# The exciton–magnon sideband, annotated

In a two-sublattice antiferromagnet one photon can create a spin-forbidden ligand-field excitation (an exciton) together with a spin wave (a magnon). Without exciton dispersion or exciton–magnon interaction, the absorption coefficient $\alpha$ at photon energy $E$ and zero temperature obeys

$$\frac{\alpha(E)}{E}\propto\sum_{\mathbf k}|\Pi(\mathbf k)|^2\,u_k^2\,\delta(E-E_0-\varepsilon_k),\qquad \varepsilon_k=2JzS\sqrt{(1+\eta)^2-\gamma_k^2}. \tag{1}$$

Here $E_0$ is the exciton energy and $\varepsilon_k$ the magnon energy. The odd $\Pi$ suppresses $\mathbf k=0$. For a simple cubic lattice the sideband peaks near the cut-off, which lies above $E_0$ by the largest zone-boundary energy of a magnon. The notes below define the other symbols, derive each factor, and reduce the sum to a single integral for that lattice.

## 1. At "two-sublattice antiferromagnet": the premises

**P1, lattice.** Sublattices A and B each hold $N$ ions in a periodic volume $V$. Every ion is a centre of inversion and has $z$ nearest neighbours at vectors $\boldsymbol\delta$, all on the other sublattice. Translation by $\boldsymbol\delta$, combined with reversal of all spins, is a symmetry that exchanges A and B.

**P2, spins.** In its ground level each ion has spin $S\ge1$ and no orbital degeneracy. With spins in units of $\hbar$ and each bond counted once,

$$H_m=2J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j-D\Big(\sum_{i\in A}S_i^z-\sum_{j\in B}S_j^z\Big),\qquad J>0,\quad D>0. \tag{2}$$

The staggered anisotropy energy $D$ selects the Néel state with projection $+S$ on A and $-S$ on B. The isotropic case means the limit $D\to0$.

**P3, small deviations.** The Hamiltonian is kept to second order in the spin deviations from the Néel state, and the dipole operator to first order. The temperature is zero.

**P4, exciton.** Each ion has an orbitally nondegenerate excited level of spin $S-1$, with the same parity as the ground level. The operator $X_i^\dagger$ puts an A ion into the excited state of projection $S-1$, or a B ion into that of projection $-(S-1)$. The exciton does not hop, its operators commute with those of the magnons, and

$$H=H_m+E_0\sum_iX_i^\dagger X_i .$$

The constant $E_0$ includes the change of the ion's exchange and anisotropy energy in the Néel state.

**P5, light.** The light is weak and linearly polarised along a real unit vector $\mathbf e$. Its wave vector is set to zero, and the refractive index $n_r$ is constant across the band. It couples through an electric dipole operator that is invariant under spin rotations. That operator is represented by single-ion terms and by nearest-neighbour pair terms linear in the neighbour's spin, with any local-field factor included in their coefficients.

Equation (1) holds under P1 to P5. A sixth premise, introduced in note 7, fixes the lattice.

## 2. At the prefactor 2JzS: counting bonds

The Holstein–Primakoff representation expresses the spins through bosons $a_i$ on A and $b_j$ on B. To the order of P3,

$$S_i^z=S-a_i^\dagger a_i,\quad S_i^+=\sqrt{2S}\,a_i,\qquad S_j^z=-S+b_j^\dagger b_j,\quad S_j^+=\sqrt{2S}\,b_j^\dagger . \tag{3}$$

The raising operator removes a deviation on A but creates one on B, because the B spins start from their lowest projection. Inserting (3) into $S_i^zS_j^z+\tfrac12(S_i^+S_j^-+S_i^-S_j^+)$ and dropping the quartic term gives

$$\mathbf S_i\cdot\mathbf S_j=-S^2+S\,\big(a_i^\dagger a_i+b_j^\dagger b_j+a_ib_j+a_i^\dagger b_j^\dagger\big).$$

A deviation therefore costs $2JS$ on each of its $z$ bonds, and $D$ in anisotropy energy. Define

$$W=2JzS,\qquad \eta=D/W,\qquad \lambda=1+\eta .$$

The factor 2 in $W$ comes from the convention in (2). If the coupling per bond is written $J'\,\mathbf S_i\cdot\mathbf S_j$, the same energy reads $W=J'zS$.

Now put $a_i=N^{-1/2}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r_i}a_{\mathbf k}$, and likewise for $b_j$ and $X_i$. The sum runs over the $N$ wave vectors of the magnetic Brillouin zone, which is the zone of one sublattice. In $\sum_{i,\boldsymbol\delta}a_ib_{i+\boldsymbol\delta}$ the sum over $i$ forces the two wave vectors to be opposite, and the sum over $\boldsymbol\delta$ leaves $z\gamma_k$, where

$$\gamma_k=\frac1z\sum_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta}.$$

By P1 the neighbour vectors come in pairs $\pm\boldsymbol\delta$, so $\gamma_k$ is real and even, with $|\gamma_k|\le1$. Apart from a constant,

$$H_m=W\sum_{\mathbf k}\Big[\lambda\big(a_{\mathbf k}^\dagger a_{\mathbf k}+b_{-\mathbf k}^\dagger b_{-\mathbf k}\big)+\gamma_k\big(a_{\mathbf k}b_{-\mathbf k}+a_{\mathbf k}^\dagger b_{-\mathbf k}^\dagger\big)\Big]. \tag{4}$$

## 3. At the square root: removing the pair terms

The terms in $\gamma_k$ create and destroy deviations in pairs, so the Néel state is not an eigenstate of (4). Introduce new operators $\tilde a,\tilde b$ by the Bogoliubov transformation

$$a_{\mathbf k}=u_k\tilde a_{\mathbf k}-v_k\tilde b_{-\mathbf k}^\dagger,\qquad b_{-\mathbf k}=u_k\tilde b_{-\mathbf k}-v_k\tilde a_{\mathbf k}^\dagger . \tag{5}$$

The boson commutators are preserved if $u_k^2-v_k^2=1$, so write $u_k=\cosh\theta_k$ and $v_k=\sinh\theta_k$. Then $u_k^2+v_k^2=\cosh2\theta_k$ and $2u_kv_k=\sinh2\theta_k$. With the indices suppressed and a constant dropped, the bracket in (4) becomes

$$(\lambda\cosh2\theta-\gamma\sinh2\theta)(\tilde a^\dagger\tilde a+\tilde b^\dagger\tilde b)+(\gamma\cosh2\theta-\lambda\sinh2\theta)(\tilde a\tilde b+\tilde a^\dagger\tilde b^\dagger).$$

The second coefficient vanishes for $\tanh2\theta=\gamma/\lambda$, which has a solution because $|\gamma|<\lambda$. With $w_k=\sqrt{\lambda^2-\gamma_k^2}$ this means $\cosh2\theta_k=\lambda/w_k$ and $\sinh2\theta_k=\gamma_k/w_k$. The first coefficient is then $(\lambda^2-\gamma_k^2)/w_k=w_k$. Since $\cosh^2\theta=\tfrac12(1+\cosh2\theta)$,

$$\varepsilon_k=Ww_k,\qquad u_k^2=\frac{\lambda+w_k}{2w_k},\qquad v_k^2=\frac{\lambda-w_k}{2w_k}. \tag{6}$$

This is the magnon energy of (1), and the two branches are degenerate. The ground state $|0\rangle$ contains no exciton and is annihilated by every $\tilde a_{\mathbf k}$ and $\tilde b_{\mathbf k}$.

Inverting (5) gives $\tilde b_{-\mathbf k}^\dagger=u_kb_{-\mathbf k}^\dagger+v_ka_{\mathbf k}$. By (3), both terms raise the total spin projection by one. A $\tilde b$ magnon thus carries projection $+1$, and by the same argument an $\tilde a$ magnon carries $-1$.

## 4. At "spin-forbidden": why a pair of ions can absorb

A spin scalar cannot connect spin $S$ with spin $S-1$ on one ion, so the single-ion terms of P5 create no exciton. By the Wigner–Eckart theorem an operator that connects these levels has spin rank at least one. Let $\mathbf T_i$ be the vector operator that leads from the ground level to the excited level. A scalar linear in the neighbour's spin then has the form

$$\mathbf T_i\cdot\mathbf S_j=\tfrac12T_i^-S_j^++T_i^zS_j^z+\tfrac12T_i^+S_j^- .$$

Take $i$ on A. The excited level has no projection above $S-1$, and this fixes the lowest order at which each term acts.

- The first term takes ion $i$ from projection $S$ to $S-1$ and creates a deviation on $j$. It is proportional to $X_i^\dagger b_j^\dagger$.
- The second conserves the projection of ion $i$, so that ion must already carry one deviation. With $S_j^z$ replaced by $-S$, it is proportional to $X_i^\dagger a_i$.
- The third needs two deviations on $i$ and one on $j$. It is of third order and is dropped under P3.

Reaching an excited projection below $S-1$ takes at least one further deviation in each case, so those transitions also drop out. The part of the dipole operator along $\mathbf e$ that excites an A ion is therefore

$$P_A=\sum_{i\in A}\sum_{\boldsymbol\delta}\pi_{\boldsymbol\delta}\,X_i^\dagger\big(b_{i+\boldsymbol\delta}^\dagger+\kappa\,a_i\big). \tag{7}$$

The coefficient $\pi_{\boldsymbol\delta}$ is the component along $\mathbf e$ of the transition dipole of the bond, with the spin matrix elements absorbed. The number $\kappa$ is a ratio of spin matrix elements and is the same for all bonds. Each term conserves the total projection: the exciton lowers it by one and the accompanying spin operator raises it by one.

## 5. At "odd Π": what inversion does

Inversion through site $i$ turns the bond $\boldsymbol\delta$ into $-\boldsymbol\delta$. It does not rotate spins, which are axial vectors, and it leaves $\mathbf T_i$ unchanged because the two levels have equal parity. The electric dipole changes sign. Hence

$$\pi_{-\boldsymbol\delta}=-\pi_{\boldsymbol\delta}.$$

The first consequence is $\sum_{\boldsymbol\delta}\pi_{\boldsymbol\delta}=0$. This sum multiplies the term $\kappa X_i^\dagger a_i$ in (7), which therefore cancels although it is of the same order as the term that remains.

The second consequence appears on Fourier transforming the remaining term. The sum over $i$ again makes the two wave vectors opposite, and

$$P_A=\sum_{\mathbf k}\Pi(\mathbf k)\,X_{\mathbf k}^\dagger b_{-\mathbf k}^\dagger,\qquad \Pi(\mathbf k)=\sum_{\boldsymbol\delta}\pi_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta}=i\sum_{\boldsymbol\delta}\pi_{\boldsymbol\delta}\sin(\mathbf k\cdot\boldsymbol\delta). \tag{8}$$

The cosines have cancelled between opposite bonds, so $\Pi$ is odd and $\Pi(0)=0$. The zero wave vector of the photon constrains the total wave vector of the pair and leaves $\mathbf k$ free. Magnons from the whole zone can therefore take part.

## 6. At the factor u²: the matrix element and the golden rule

The light creates a deviation on one sublattice, whereas the eigenstates are magnons that live on both. By (5), $b_{-\mathbf k}^\dagger=u_k\tilde b_{-\mathbf k}^\dagger-v_k\tilde a_{\mathbf k}$, and the second term annihilates the ground state. Thus

$$P_A|0\rangle=\sum_{\mathbf k}\Pi(\mathbf k)\,u_k\,X_{\mathbf k}^\dagger\tilde b_{-\mathbf k}^\dagger|0\rangle .$$

The states on the right are orthonormal. By P4 they are eigenstates with excitation energy $E_0+\varepsilon_k$: the absence of hopping makes $E_0$ independent of $\mathbf k$, and the absence of interaction lets the two energies add. Each has strength $|\Pi|^2u_k^2$.

Equation (5) also gives $\langle0|b_{-\mathbf k}^\dagger b_{-\mathbf k}|0\rangle=v_k^2$. The factor $u_k^2=1+v_k^2$ is thus the boson factor for adding one deviation to a mode that already holds $v_k^2$ zero-point deviations on average.

Excitons on B are created together with $\tilde a$ magnons. These final states are orthogonal to the previous ones, so the two contributions do not interfere. The sublattice symmetry of P1 makes them equal, which gives a factor 2.

For a field $\mathcal E\,\mathbf e\cos\omega t$ with $E=\hbar\omega$, the golden rule gives the transition rate

$$\frac{\pi\mathcal E^2}{2\hbar}\sum_f|\langle f|P|0\rangle|^2\,\delta(E-E_f),$$

where $P=P_A+P_B$ and $E_f$ is measured from the ground state. In SI units, with vacuum permittivity $\epsilon_{\rm vac}$, the intensity is $\tfrac12n_r\epsilon_{\rm vac}c\,\mathcal E^2$. The absorption coefficient is $E$ times the rate, divided by the volume and by the intensity:

$$\alpha(E)=\frac{2\pi E}{\hbar c\,n_r\epsilon_{\rm vac}V}\sum_{\mathbf k}|\Pi(\mathbf k)|^2u_k^2\,\delta(E-E_0-\varepsilon_k). \tag{9}$$

This proves (1) and supplies its constant. From here on, "line shape" means the shape of $\alpha(E)/E$.

## 7. At "zone-boundary energy": which part of the boundary

The function $\gamma_k$ is continuous and equals 1 at $\mathbf k=0$. As a sum of plane waves it has zero mean over $\mathbf k$ space, so it also passes through zero. By (6), the absorption (9) is confined to offsets $E-E_0$ between

$$\varepsilon_{\min}=2JzS\sqrt{\eta(2+\eta)}\qquad\text{and}\qquad\varepsilon_{\max}=2JzS(1+\eta). \tag{10}$$

The upper limit is reached where $\gamma_k=0$. Locating those points requires a lattice.

**P6, cubic model.** The ions form a simple cubic lattice of spacing $d$, so $z=6$ and $V=2Nd^3$. Both ionic levels are totally symmetric under the cubic point group.

With $\mathbf q=\mathbf kd$,

$$\gamma=\tfrac13(\cos q_x+\cos q_y+\cos q_z).$$

Each sublattice is face-centred cubic. The magnetic zone is bounded by square faces $|q_\mu|=\pi$, with $\mu=x,y,z$, and hexagonal faces $|q_x|+|q_y|+|q_z|=3\pi/2$. At the centre $(\pi/2,\pi/2,\pi/2)$ of a hexagonal face, $\gamma=0$ and the energy is $\varepsilon_{\max}$. At the centre $(\pi,0,0)$ of a square face, $\gamma=1/3$ and the energy is $W\sqrt{\lambda^2-1/9}$. The magnon energy thus varies over the boundary, and the cut-off is its largest value there.

## 8. At the sum over k: reduction to one variable

A fourfold rotation about a bond leaves that bond and both ionic levels unchanged, so the transition dipole points along the bond. Cubic symmetry gives all six bonds the same magnitude $p$. Then $\pi_{\boldsymbol\delta}=p\,\mathbf e\cdot\boldsymbol\delta/d$, and (8) becomes

$$\Pi=2ip\,(e_x\sin q_x+e_y\sin q_y+e_z\sin q_z).$$

A shift of $\mathbf q$ by the reciprocal vector $(\pi,\pi,\pi)$ reverses the signs of both $\Pi$ and $\gamma$ and leaves the summand of (9) unchanged. For large $N$ the sum is therefore $N$ times the average $\langle\cdots\rangle$ over the cube $|q_\mu|\le\pi$, which holds two copies of the magnetic zone.

Cross terms such as $\sin q_x\sin q_y$ average to zero, because $\gamma$ is even in each component separately. The three squared terms contribute equally, and $\mathbf e$ is a unit vector. Hence $|\Pi|^2$ may be replaced by $4p^2\sin^2q_x$, and the absorption is independent of polarisation. With the reduced offset $w=(E-E_0)/W$,

$$\alpha(E)=\frac{2\pi p^2E}{\hbar c\,n_r\epsilon_{\rm vac}d^3W}\,f(w),\qquad f(w)=\big\langle2\sin^2q_x\;u_k^2\,\delta(w-w_k)\big\rangle . \tag{11}$$

The weight $2\sin^2q_x$ has mean 1. Both $u_k$ and $w_k$ depend on the wave vector through $\gamma$ alone, so the lattice enters through the plain and weighted densities of $\gamma$:

$$\rho(g)=\langle\delta(g-\gamma)\rangle,\qquad G(g)=\langle2\sin^2q_x\,\delta(g-\gamma)\rangle . \tag{12}$$

Both have unit area on $-1\le g\le1$, and the shift by $(\pi,\pi,\pi)$ shows that both are even.

The condition $w_k=w$ has two solutions, $\gamma=\pm g$ with $g=\sqrt{\lambda^2-w^2}$. At each of them $|dw_k/d\gamma|=g/w$. Using (6),

$$f(w)=2\,G(g)\,\frac{\lambda+w}{2w}\,\frac wg=G(g)\,\frac{\lambda+w}{g}.$$

The $1/w$ in $u_k^2$ has cancelled against the Jacobian. Since $g^2=(\lambda-w)(\lambda+w)$, the line shape is

$$f(w)=G\Big(\sqrt{\lambda^2-w^2}\Big)\sqrt{\frac{\lambda+w}{\lambda-w}},\qquad w_{\min}<w<\lambda, \tag{13}$$

with $w_{\min}=\varepsilon_{\min}/W$, and it vanishes outside this interval. One function $G$ serves for every value of $J$, $S$ and $\eta$.

To isolate the effect of the odd form factor, define a comparison shape $f_0$ by replacing $2\sin^2q_x$ in (11) with its mean, 1. The same steps give (13) with $\rho$ in place of $G$.

## 9. At "suppresses k = 0": the lower end of the band

Near $\mathbf q=0$, $\gamma\simeq1-q^2/6$, so a given $g$ close to 1 selects a sphere of radius $q=\sqrt{6(1-g)}$. On it $|d\gamma/dq|=q/3$, and the angular mean of $2\sin^2q_x$ is $2q^2/3$ to leading order. Therefore

$$\rho\simeq\frac{4\pi q^2}{(2\pi)^3}\,\frac3q=\frac{3q}{2\pi^2},\qquad G\simeq\frac{2q^2}{3}\,\rho=\frac{q^3}{\pi^2}.$$

The identity $1-g^2=w^2-w_{\min}^2$ gives $q^2\simeq3(w^2-w_{\min}^2)$. For $\eta>0$ the band therefore starts as $(w-w_{\min})^{3/2}$, whereas $f_0$ starts as $(w-w_{\min})^{1/2}$. In the limit $\eta\to0$, for small $w$,

$$f\simeq\frac{3\sqrt3}{\pi^2}\,w^3,\qquad f_0\simeq\frac{3\sqrt3}{2\pi^2}\,w . \tag{14}$$

The cube is the product of $w^2$ from the density of modes, $1/w$ from $u_k^2$, and $w^2$ from $|\Pi|^2$. The zero of the form factor thus outweighs the divergence of $u_k^2$ at the zone centre.

## 10. At "peaks near the cut-off": a separate argument

Suppression of the lower end does not yet locate the maximum. For that, differentiate $G$ in (12). Since $\partial\gamma/\partial q_x=-\tfrac13\sin q_x$,

$$\frac{\partial}{\partial q_x}\delta(g-\gamma)=\tfrac13\sin q_x\;\delta'(g-\gamma).$$

Integrate by parts in $q_x$, where periodicity removes the boundary term:

$$G'(g)=6\Big\langle\sin q_x\,\frac{\partial}{\partial q_x}\delta(g-\gamma)\Big\rangle=-6\,\langle\cos q_x\,\delta(g-\gamma)\rangle=-6g\,\rho(g). \tag{15}$$

The last step uses cubic symmetry to replace $\cos q_x$ by the mean of the three cosines, which is $\gamma$. Thus $G$ decreases on $0<g<1$. As $w$ increases, $g$ decreases and both factors in (13) grow. **The line shape rises monotonically up to the cut-off.**

The gradient of $\gamma$ vanishes where all three sines vanish, that is, at $\gamma=\pm1$ and $\pm1/3$. The surface $\gamma=0$ contains no such point, so $\rho$ is finite and smooth near $g=0$. Integrating (15), with $G(1)=0$, gives $G(0)=3\langle|\gamma|\rangle>0$ and $G(g)\simeq G(0)-3\rho(0)g^2$. Just below the cut-off, therefore,

$$f(w)=G(0)\sqrt{\frac{2\lambda}{\lambda-w}}+O\big(\sqrt{\lambda-w}\big). \tag{16}$$

This integrable divergence arises because $dw_k/d\gamma=-\gamma/w_k$ vanishes on the whole surface $\gamma=0$. The comparison shape $f_0$ has the same divergence, with coefficient $\rho(0)$. The peak is thus produced by the magnon dispersion, while the odd form factor changes the power law at the lower end.

A finite maximum below the cut-off appears if one further premise is added: each final state has a normalised Lorentzian profile of half width $\Gamma\ll W$. Let $x=E_0+\varepsilon_{\max}-E$ be the distance below the cut-off, and write $x+i\Gamma=re^{i\varphi}$ with $0<\varphi<\pi$. The Lorentzian centred at distance $y$ is $\pi^{-1}\,\mathrm{Im}\,(y-x-i\Gamma)^{-1}$. The integral $\int_0^\infty y^{-1/2}(y+\zeta)^{-1}dy=\pi/\sqrt\zeta$, taken at $\zeta=-x-i\Gamma=re^{i(\varphi-\pi)}$, then gives for the leading term of (16)

$$\int_0^\infty\frac{dy}{\sqrt y}\,\frac{\Gamma/\pi}{(x-y)^2+\Gamma^2}=\frac{\cos(\varphi/2)}{\sqrt r}=\sqrt{\frac{\sin\varphi\,(1+\cos\varphi)}{2\Gamma}} .$$

This grows as $\Gamma^{-1/2}$ for small $\Gamma$, while the remainder in (16) stays bounded. Its maximum satisfies $\cos\varphi+\cos2\varphi=0$, so $\varphi=\pi/3$ and $x=\Gamma\cot\varphi=\Gamma/\sqrt3$. To leading order in $\Gamma/W$,

$$E_{\rm peak}=E_0+2JzS(1+\eta)-\frac{\Gamma}{\sqrt3}. \tag{17}$$

## 11. At the function G: how to evaluate it

For uniformly distributed $q_y$, the variable $\xi=\cos q_y$ has density $1/(\pi\sqrt{1-\xi^2})$. The density of $s=\cos q_y+\cos q_z$ is the convolution of two such functions. For $0<s<2$,

$$\rho_2(s)=\frac1{\pi^2}\int_{s-1}^1\frac{d\xi}{\sqrt{(1-\xi^2)\,[1-(s-\xi)^2]}} .$$

Put $\xi=s/2+t$ and $r_\pm=1\pm s/2$. The radicand becomes $(r_-^2-t^2)(r_+^2-t^2)$, with $|t|<r_-$. The substitution $t=r_-\sin\psi$ then yields the complete elliptic integral $K(m)=\int_0^{\pi/2}(1-m\sin^2\psi)^{-1/2}d\psi$ with $m=r_-^2/r_+^2$. Since $\rho_2$ is even,

$$\rho_2(s)=\frac{4}{\pi^2(2+|s|)}\,K\!\left[\Big(\frac{2-|s|}{2+|s|}\Big)^2\right]\quad\text{for }|s|<2,$$

and it is zero beyond. Finally $\delta(g-\gamma)=3\,\delta(3g-\cos q_x-s)$, so (12) becomes

$$G(g)=\frac6\pi\int_0^\pi\sin^2q_x\;\rho_2(3g-\cos q_x)\,dq_x . \tag{18}$$

Equations (13) and (18) give the line shape by one quadrature. Its area and centroid follow from (11), where integration over $w$ removes the delta function:

$$I_0=\int f\,dw=\langle2\sin^2q_x\,u_k^2\rangle,\qquad \bar\varepsilon=\frac{W}{I_0}\,\langle2\sin^2q_x\,u_k^2\,w_k\rangle . \tag{19}$$

Because $u_k^2=1+v_k^2$, the excess of $I_0$ over 1 is the strength contributed by the zero-point deviations.

## 12. Numbers: a model for RbMnF₃

The Mn²⁺ lattice of RbMnF₃ is represented here by a model whose properties are all assumed. It is simple cubic with an assumed $z=$ 6, and its $d^5$ ions have an assumed spin $S=$ 2.5 and a transition ${}^6A_{1g}\to{}^4A_{1g}$ that obeys P1 to P6. The assumed parameters are $J=$ 0.3 meV, $\eta=$ 0.00001 and $\Gamma=$ 0.05 meV. The results are those of this model. Energies are measured from $E_0$, and $p$, $d$ and $n_r$ cancel from the shape.

Equation (10) puts the lower end of the band at 0.040 meV and the cut-off at 9.00 meV, or 72.6 cm⁻¹. The magnon at the centre of a square zone face lies lower than the cut-off, at 8.49 meV. Equation (18) gives $G(0)=$ 1.002 for the coefficient in (16). Equations (13) and (18) give the unbroadened shape:

| $w$ | $E-E_0$ (meV) | $g$ | $G(g)$ | $f(w)$ |
|---|---|---|---|---|
| 0.3 | 2.70 | 0.954 | 0.0146 | 0.0199 |
| 0.5 | 4.50 | 0.866 | 0.0715 | 0.124 |
| 0.7 | 6.30 | 0.714 | 0.217 | 0.516 |
| 0.9 | 8.10 | 0.436 | 0.566 | 2.47 |
| 0.97 | 8.73 | 0.243 | 0.850 | 6.89 |
| 0.99 | 8.91 | 0.141 | 0.951 | 13.4 |

The zone averages (19) give an area $I_0=$ 1.05, so zero-point deviations add 5.2 percent to the strength. The centroid lies at 8.2 meV, which is 91 percent of the cut-off energy. For the comparison shape $f_0$ it lies at 7.9 meV. The odd form factor therefore raises the centroid by less than a twentieth of the cut-off energy.

The plot below shows the unbroadened line shape (13) for $\eta=$ 0.00001 on a logarithmic scale, together with the cubic law (14) and the leading term of (16). The shape lies close to the cubic law at small $w$, rises monotonically through more than three orders of magnitude over the range shown, and joins the inverse square root only just below the cut-off at $w=\lambda$. This steep rise is why the centroid lies so near the top of the band.

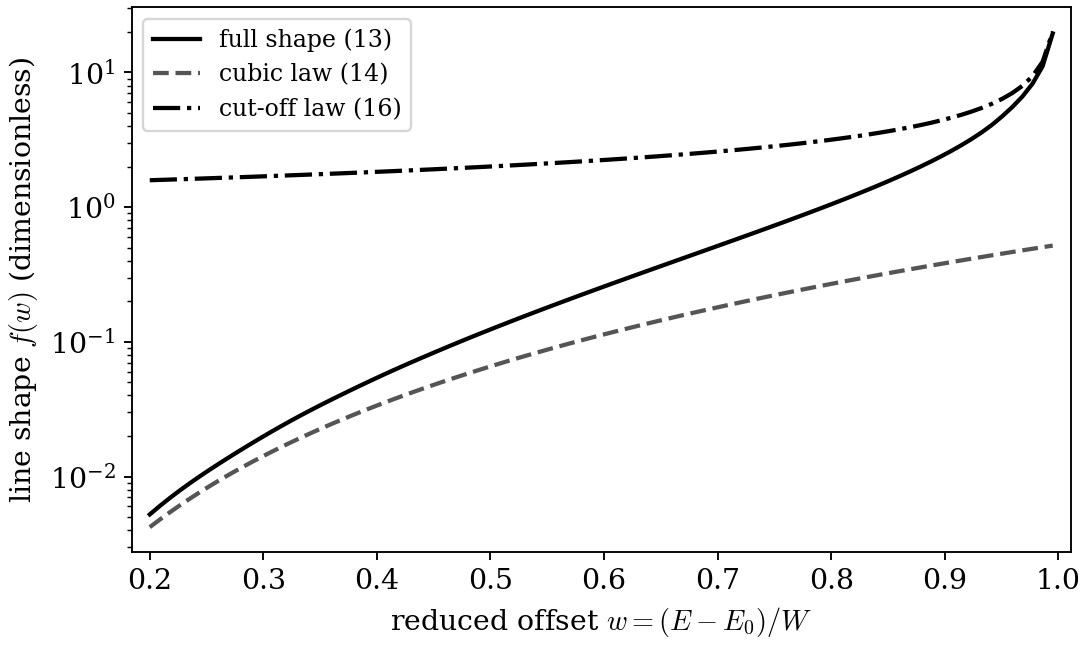

With the assumed Lorentzian width, the leading-order result (17) places the maximum of the sideband 0.03 meV below the cut-off, at 8.97 meV or 72.4 cm⁻¹ above the exciton energy.